Dear colleague,

If the volume of an oxide network scales as the cube of the distance between neighbouring cations, then at fixed bond length and topology its density is set by the angle at the bridging oxygen. If the film keeps its area, its mass and its spread of angles, your thickness readings before and after an anneal, together with an assumed angle for one of the two states, then give the change of that angle.

I work with a model of SiO₂ in which each silicon atom is bonded to four oxygen atoms and each oxygen atom bridges two silicon atoms. The Si–O bond length is b, the Si–O–Si bridge angle is θ, with 0 < θ < π, and the Si–Si distance across a bridge is r. The O–Si–O angles are left free. By topology I mean the list of which atoms are bonded to which. Closing a bridge means lowering θ. Angles in formulas are in radians, and numerical results are in degrees, one degree being 0.017453 rad. The symbol δ marks a change taken to first order, and the subscript 0 marks a reference state. For that state I assume b = 0.16 nm and θ₀ = 144°. All numerical results below belong to this model.

Problem 1. One bridge

Express r through b and θ, and find its relative change when both vary. By how much does r shrink when the reference bridge closes by one degree at fixed b?

Solution. The oxygen atom and its two silicon neighbours form an isosceles triangle with legs b and apex angle θ. The bisector of the apex angle cuts it into two right triangles, each with hypotenuse b and with a side r/2 opposite the angle θ/2. Hence

r = 2b sin(θ/2).   (1)

Taking the logarithm gives ln r = ln 2 + ln b + ln sin(θ/2). The derivative of the last term with respect to θ is (1/2) cot(θ/2), so

δ ln r = δ ln b + (1/2) cot(θ/2) δθ.   (2)

The reference bridge has r₀ = 0.304 nm. Closing it by one degree at fixed b shortens r by 0.284 percent, to first order.

Problem 2. From the bridge to the density

Let all bridges have the same angle, and adopt three premises.

A. The topology, and with it the number N of silicon atoms, is fixed.

B. The bond length b is fixed.

C. The volume is V = KNr³, with a pure number K that stays constant as θ changes.

Find the density ρ as a function of θ. Then evaluate K and ρ₀ for silicon atoms placed on a diamond net.

Solution. Premise C is met when all silicon positions are scaled by a common factor, because r then changes by that factor and V by its cube. The N silicon atoms have 4N bonds, and each oxygen atom takes two of them, so there are 2N oxygen atoms. The mass per silicon atom is therefore M = m(Si) + 2m(O), and the density is ρ = NM/V = M/(Kr³). Inserting (1),

ρ = M/[8Kb³ sin³(θ/2)].   (3)

In the ratio of two states of the same network, M, K and b cancel:

ρ/ρ₀ = [sin(θ₀/2)/sin(θ/2)]³.   (4)

I call (4) the cube law. Since sin(θ/2) rises throughout 0 < θ < π, closing the bridges raises the density. As the bridges straighten, θ → π, the density falls towards ρ₀ sin³(θ₀/2) = 0.860 ρ₀.

The diamond net has eight sites in a cubic cell of edge a. The vectors from a site to its four neighbours are a/4 times (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1), or the negatives of these. Thus r = √3 a/4 and V/N = a³/8, which gives K = 8/(3√3) = 1.540. With m(Si) = 28.085 amu and m(O) = 15.999 amu, equation (3) yields ρ₀ = 2.30 g/cm³ for this net. You need no value of K to use (4).

Problem 3. The change per degree

Find the slope S = d ln ρ/dθ. Bound the error of using this slope over a finite step, and test the bound for a closure of 5° from the reference state. Finally, solve for the angle in terms of the density.

Solution. By (3), ln ρ is a constant minus 3 ln sin(θ/2). Differentiating,

S(θ) = d ln ρ/dθ = −(3/2) cot(θ/2).   (5)

At θ₀ = 144° this is −0.487 per radian, or −0.85 percent per degree. The magnitude falls as the bridge opens, and it tends to zero as θ → π:

At 130°, S = −1.22 percent per degree.
At 140°, S = −0.95 percent per degree.
At 150°, S = −0.70 percent per degree.
At 160°, S = −0.46 percent per degree.

A second differentiation gives dS/dθ = 3/[4 sin²(θ/2)]. For a step Δ = θ − θ₀, Taylor's theorem with the Lagrange remainder then reads

ln(ρ/ρ₀) = S(θ₀)Δ + 3Δ²/[8 sin²(ξ/2)],   (6)

where ξ lies between θ₀ and θ. The remainder is positive. The linear term therefore understates the gain in ln ρ on closing and overstates the loss on opening.

For the closure of 5°, the linear term is 0.04253. Putting ξ at the two ends of the interval confines the remainder between 0.00316 and 0.00325. Equation (4) gives ln(ρ/ρ₀) = 0.04572, so the remainder is 0.00319, inside these bounds.

To obtain the angle without linearising, take the cube root of (4). Since θ/2 lies between 0 and π/2, the principal branch of the arcsine applies:

θ = 2 arcsin[sin(θ₀/2) (ρ₀/ρ)^(1/3)].   (7)

A solution with θ < π exists when ρ/ρ₀ > sin³(θ₀/2).

Problem 4. A spread of angles

Let the bridges have angles θ + x, where θ is now the mean and the deviation x is distributed symmetrically about zero, with all angles between 0 and π. Read premise C as V = KN⟨r⟩³, where ⟨ ⟩ is the average over bridges. When does the cube law hold for the mean angle? What do changes of the spread and of the bond length contribute?

Solution. Insert θ + x in (1) and use the addition theorem:

sin[(θ + x)/2] = sin(θ/2) cos(x/2) + cos(θ/2) sin(x/2).

The last term is odd in x and averages to zero. With G = ⟨cos(x/2)⟩, the mean distance is ⟨r⟩ = 2bG sin(θ/2), and

ρ = M/[8Kb³G³ sin³(θ/2)].   (8)

If the distribution shifts without changing its shape, G is constant. Equations (4) to (7) then hold unchanged for the mean angle, whatever the width. If the shape changes, and if we also release premise B, the logarithm of (8) gives

δ ln ρ = S(θ) δθ − 3 δ ln b − 3 δ ln G.   (9)

For x spread uniformly between −w and w, integrating cos(x/2) over the interval and dividing by 2w gives G = sin(w/2)/(w/2). Take an assumed narrowing from w = 20° to w = 15°. It raises G from 0.99493 to 0.99715 and, at fixed mean angle, lowers the density by 0.67 percent. To first order, an opening of the mean angle by 0.78° from the reference state has the same effect. Likewise, a bond stretch of 0.284 percent has the same effect as one degree of opening.

A density change thus fixes the sum of the three terms in (9). To read it as a change of mean angle, you need the premises that b and G stay constant.

Problem 5. A film held by its wafer

A film whose area is fixed changes its volume through its thickness, so its silicon positions are not scaled by a common factor. Keep A and B, and replace C by the premise that the silicon positions follow a homogeneous deformation. In the reference state let all bridges have the angle θ₀, and let the unit vectors u along their Si–Si lines satisfy ⟨uᵢuⱼ⟩ = 1/3 for i = j and 0 otherwise. Show that the slope (5) survives. Then find the law for a finite deformation of the diamond net with a cube edge along the film normal z.

Solution. The condition on u holds for directions spread uniformly over the sphere: the mixed averages vanish by reflection symmetry, and the three squares have equal averages that add up to 1. It also holds for the four directions of Problem 2, for which each squared component is 1/3 and the mixed products cancel in the sum.

A small symmetric strain η carries the vector ru into r(u + ηu). To first order its length changes by δ ln r = u·ηu. Averaging over the bridges gives ⟨δ ln r⟩ = (tr η)/3, where tr η is the sum of the diagonal elements. To the same order δ ln V = tr η, so δ ln V = 3⟨δ ln r⟩. Now apply (2) to each bridge at fixed b, and use δ ln ρ = −δ ln V:

δ ln ρ = −(3/2) cot(θ₀/2) ⟨δθ⟩.   (10)

This is the slope (5), applied to the mean change of angle. It holds for any small homogeneous strain, including a strain along the film normal alone.

For the finite deformation, multiply all z coordinates by λ and leave the other two unchanged. Then ρ/ρ₀ = 1/λ, and the squared length of a bridge becomes r₀²[1 + (λ² − 1)μ²], where μ is the z component of u. In the chosen net μ² = 1/3 for every bridge, so the bridges keep a common angle and r²/r₀² = (2 + λ²)/3. Define q = sin²(θ/2)/sin²(θ₀/2), which equals r²/r₀² by (1). Then λ² = 3q − 2, and for q > 2/3

ρ/ρ₀ = (3q − 2)^(−1/2).   (11)

I call this the clamped law. The quantity (ρ₀/ρ)² equals q³ under the cube law and 3q − 2 under the clamped law, and the difference factorises:

q³ − (3q − 2) = (q − 1)²(q + 2).

The two laws therefore agree to first order in q − 1, and at any common angle other than θ₀ the clamped net is the denser. For the closure of 5°, the density rises by 4.68 percent under (4) and by 4.83 percent under (11). Both deformations preserve bond length and topology, so premise C does not follow from A and B.

The density ratio ρ/ρ₀ is plotted against the common bridge angle, at fixed bond length and topology and with θ₀ = 144°, for the cube law, the clamped law and the estimate exp[S(θ₀)Δ] from the linear term of (6). The three curves touch at θ₀, and on either side the clamped law lies above the cube law and the estimate below it. They separate increasingly as the bridges close, while towards straight bridges both laws level off and the estimate keeps falling.

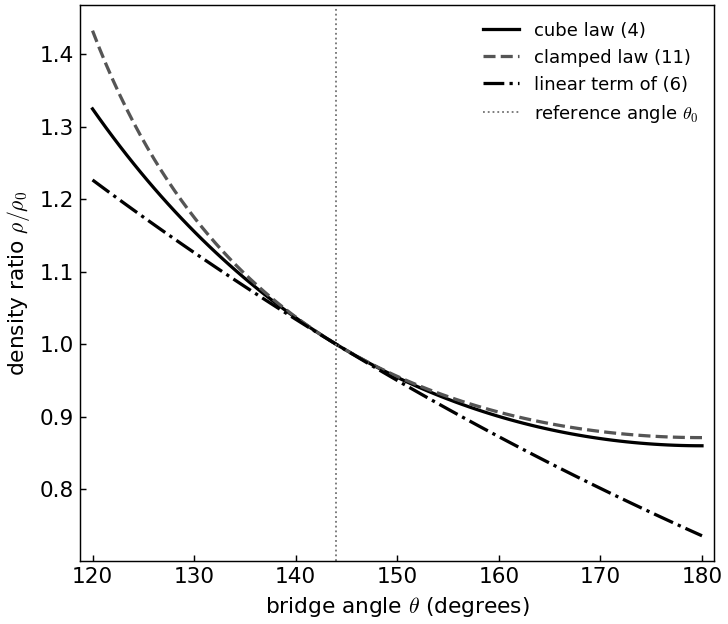

Problem 6. Thickness and refractive index

Relate the density to the film thickness t and to the refractive index n. Take the film to be uniform, of fixed area, transparent and optically isotropic. Let it obey the Lorentz–Lorenz relation, with a polarizability α per SiO₂ unit that does not depend on θ. Find a combination of t and n that tests whether the film has kept its mass.

Solution. The mass per unit area is ρt. If no atoms enter or leave, two states labelled 1 and 0 satisfy

ρ₁/ρ₀ = t₀/t₁.   (12)

The number of SiO₂ units per volume is ρ/M. In SI units, with ε₀ the vacuum permittivity, the Lorentz–Lorenz relation is

L = (n² − 1)/(n² + 2) = αρ/(3ε₀M).   (13)

So L is proportional to ρ, and the product Lt is proportional to the mass per unit area. A film that swells at constant mass keeps Lt and lowers n. A film that gains oxide of unchanged density keeps n and raises Lt.

From (13), d ln L/dn = 6n/[(n² − 1)(n² + 2)]. Since d ln L/dθ = S, dividing (5) by this expression gives

dn/dθ = −(n² − 1)(n² + 2) cot(θ/2)/(4n).   (14)

For an assumed reference index n₀ = 1.46, the index falls by 0.0045 per degree of opening. For a finite change, compute L₁ = L₀ρ₁/ρ₀ and invert (13) to obtain n₁ = √[(1 + 2L₁)/(1 − L₁)].

Problem 7. Thermal SiO₂ relaxed in argon

Suppose you anneal a thermal oxide in argon at 1100 °C. Take as made-up readings a thickness t₁ = 100 nm before the anneal and t₀ = 102 nm after it. Both are taken at the same temperature, and each has an independent standard uncertainty of 0.1 nm. Model the film as in Problem 6, with no atoms gained or lost and with premises A and B holding through the anneal. Identify the relaxed film with the reference state.

(a) Find the change of density and, from the cube law, the opening of the bridges.
(b) Compare the linear estimate and the clamped law with this result and with its uncertainty.
(c) Find how the result depends on the assumed final angle, on a bond stretch and on a narrowing of the spread.
(d) Predict the change of refractive index.

Solution. (a) By (12), ρ₁/ρ₀ = 1.020. The anneal lowers the density by 1.96 percent of its initial value. Inserting (12) in (7),

θ₁ = 2 arcsin[sin(θ₀/2) (t₁/t₀)^(1/3)] = 141.75°.

The bridges open by θ₀ − θ₁ = 2.25°. By (1), the Si–Si distance grows from 0.3023 nm to 0.3043 nm.

(b) The linear estimate is ln(t₀/t₁)/|S(θ₀)| = 2.33°. It exceeds the result of (a), as the positive remainder in (6) requires. For the clamped net, the state before the anneal has λ = t₁/t₀, and (11) gives

sin(θ₁/2) = sin(θ₀/2) √[(2 + λ²)/3].

The opening is then 2.22°.

Write σ for the uncertainty of each thickness. To first order in σ, the uncertainty of ln(t₀/t₁) is σ√(1/t₁² + 1/t₀²) = 0.0014. Dividing by |S(θ₁)| gives an uncertainty of 0.15° in the opening. The linear estimate differs from the cube law by 0.076° and the clamped law differs from it by 0.029°. Both differences are smaller than the uncertainty from your readings.

(c) With an assumed final angle of 140° in place of 144°, the formula of (a) gives an opening of 2.02°. With an assumed 150° it gives 2.70°. For changes of b and G, take the ratio of (8) in the two states and use (12):

sin(θ₁/2) = sin(θ₀/2) (t₁/t₀)^(1/3) b₀G₀/(b₁G₁).

Return to θ₀ = 144°. If the bonds lengthen during the anneal by an assumed factor b₀/b₁ = 1.001 at constant G, the opening is 1.92°. If instead b is constant and the spread narrows as in Problem 4, the mean angle opens by 1.51°. Each of these four changes of assumption moves the result by more than the uncertainty found in (b).

(d) The relaxed film has L₀ = 0.2739, so before the anneal L₁ = L₀t₀/t₁ = 0.2794 and n₁ = 1.471. The index falls by 0.011 while Lt stays constant. Had the extra thickness been added oxide of unchanged density, you would find the same index before and after, and Lt larger by 2.0 percent.

Under the cube law, at fixed bond length, topology and spread, the model oxide thus relaxes in the 1100 °C argon anneal by opening its bridges from 141.7° to 144°. The opening of 2.25° ± 0.15° accounts for a density loss of 1.96 percent, with a slope d ln ρ/dθ that runs from −0.91 percent per degree before the anneal to −0.85 percent per degree after it.